## The model

Oxide precipitates in a silicon crystal have punched out dislocations, which capture dissolved Fe. The model takes the dislocations as straight parallel lines of areal density $\rho$. Fe is dilute and diffuses with a constant coefficient $D$, without drift. Each line captures irreversibly at radius $r_c$, so $C(r_c)=0$. The precipitates themselves capture nothing. The task is to find the relaxation rate $k$ of the dissolved Fe.

## Wrong attempt: infinite plane

**This attempt is wrong.** It treats one line in an infinite plane and seeks a steady profile:

$$\frac{1}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=0,\qquad C(r_c)=0,\qquad C(r\to\infty)=C_\infty>0. \tag{W}$$

Imposing $C_\infty$ first at a finite radius $r_o$ gives

$$C(r)=C_\infty\frac{\ln(r/r_c)}{\ln(r_o/r_c)},\qquad k_{\text{wrong}}=\frac{2\pi D\rho}{\ln(r_o/r_c)}.$$

Letting $r_o\to\infty$ yields $k_{\text{wrong}}=0$: the dislocations would getter nothing.

## Symptom

In the same limit $C(r)\to0$ at every fixed $r$, although the far concentration was set to $C_\infty>0$. The general steady solution $A\ln r+B$ stays bounded only for $A=0$, and $C(r_c)=0$ then forces $B=0$. The problem posed has no solution.

## Faulty line

The fault is line (W). Its infinite domain leaves out the neighbouring lines, which limit the area that each line drains.

## Mended derivation

Give each line a circular cell of area $1/\rho$, so $R=1/\sqrt{\pi\rho}$. By the symmetry assumed for the array, no Fe crosses the cell edge:

$$\frac{\partial C}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right),\quad C(r_c,t)=0,\quad \left.\frac{\partial C}{\partial r}\right|_R=0,\quad C(r,0)=C_0.$$

With $\bar C$ the area mean over $r_c<r<R$, define

$$\frac1k=\int_0^\infty\frac{\bar C(t)}{C_0}\,dt.$$

This is the mean time an Fe atom stays dissolved; for a purely exponential decay, $k$ is the decay constant.

Let $S(r)=\int_0^\infty C\,dt$. Since $C\to0$ at long times, integrating the diffusion equation over time gives

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dS}{dr}\right)=-C_0,\qquad S(r_c)=0,\qquad S'(R)=0.$$

Two integrations yield

$$S=\frac{C_0}{2D}\left[R^2\ln\frac{r}{r_c}-\frac{r^2-r_c^2}{2}\right].$$

Its area mean, divided by $C_0$, is

$$\frac1k=\frac{1}{2D}\left[\frac{R^4\ln(R/r_c)}{R^2-r_c^2}-\frac{3R^2}{4}+\frac{r_c^2}{4}\right].$$

For $r_c\ll R$, with $\pi R^2\rho=1$,

$$\boxed{k\simeq\frac{2\pi D\rho}{\ln(R/r_c)-\tfrac34}}$$

## Size of the error

Assumed model values are $D$ = 10⁻⁷ cm²/s, $\rho$ = 10⁶ cm⁻² and $r_c$ = 1 nm. They give:

- $R$ = 5.64 µm and $\ln(R/r_c)$ = 8.64
- $k$ = 0.0797 s⁻¹, or a mean dissolved time of 12.6 s

The wrong attempt gives zero rate and an infinite time, so its error is −100% of $k$.

Setting $r_o=R$ in the wrong formula does not fully mend it: the rate is still 8.68 % too low, because the term $-3/4$ is missing.

The capture radius $r_c$ is varied in the plot of the relaxation rate, with $D$ = 10⁻⁷ cm²/s and $\rho$ = 10⁶ cm⁻² held fixed. The boxed approximation follows the full cell result and rises slightly above it only at the largest $r_c$. The wrong formula with $r_o=R$ lies below both throughout, and its relative shortfall grows with $r_c$.

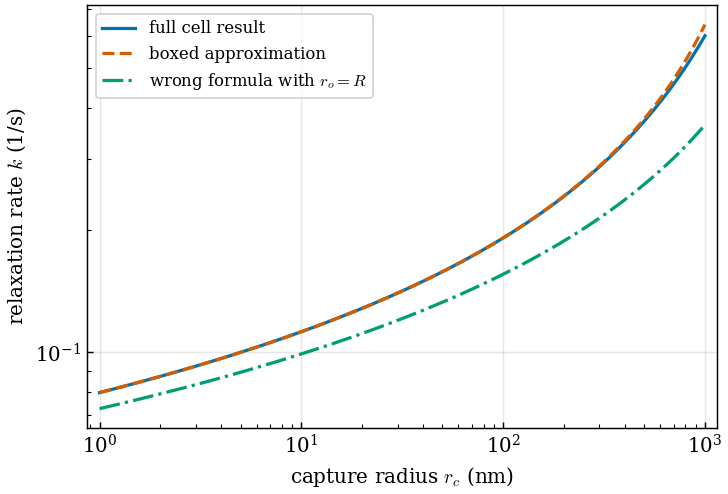

As a check, the slowest decay mode of the same cell has rate $Dx^2/R^2$, where $x$ is the smallest positive root of

$$J_0(xr_c/R)\,Y_1(x)-Y_0(xr_c/R)\,J_1(x)=0.$$

This rate is 0.0795 s⁻¹, which agrees with the boxed result within 1%.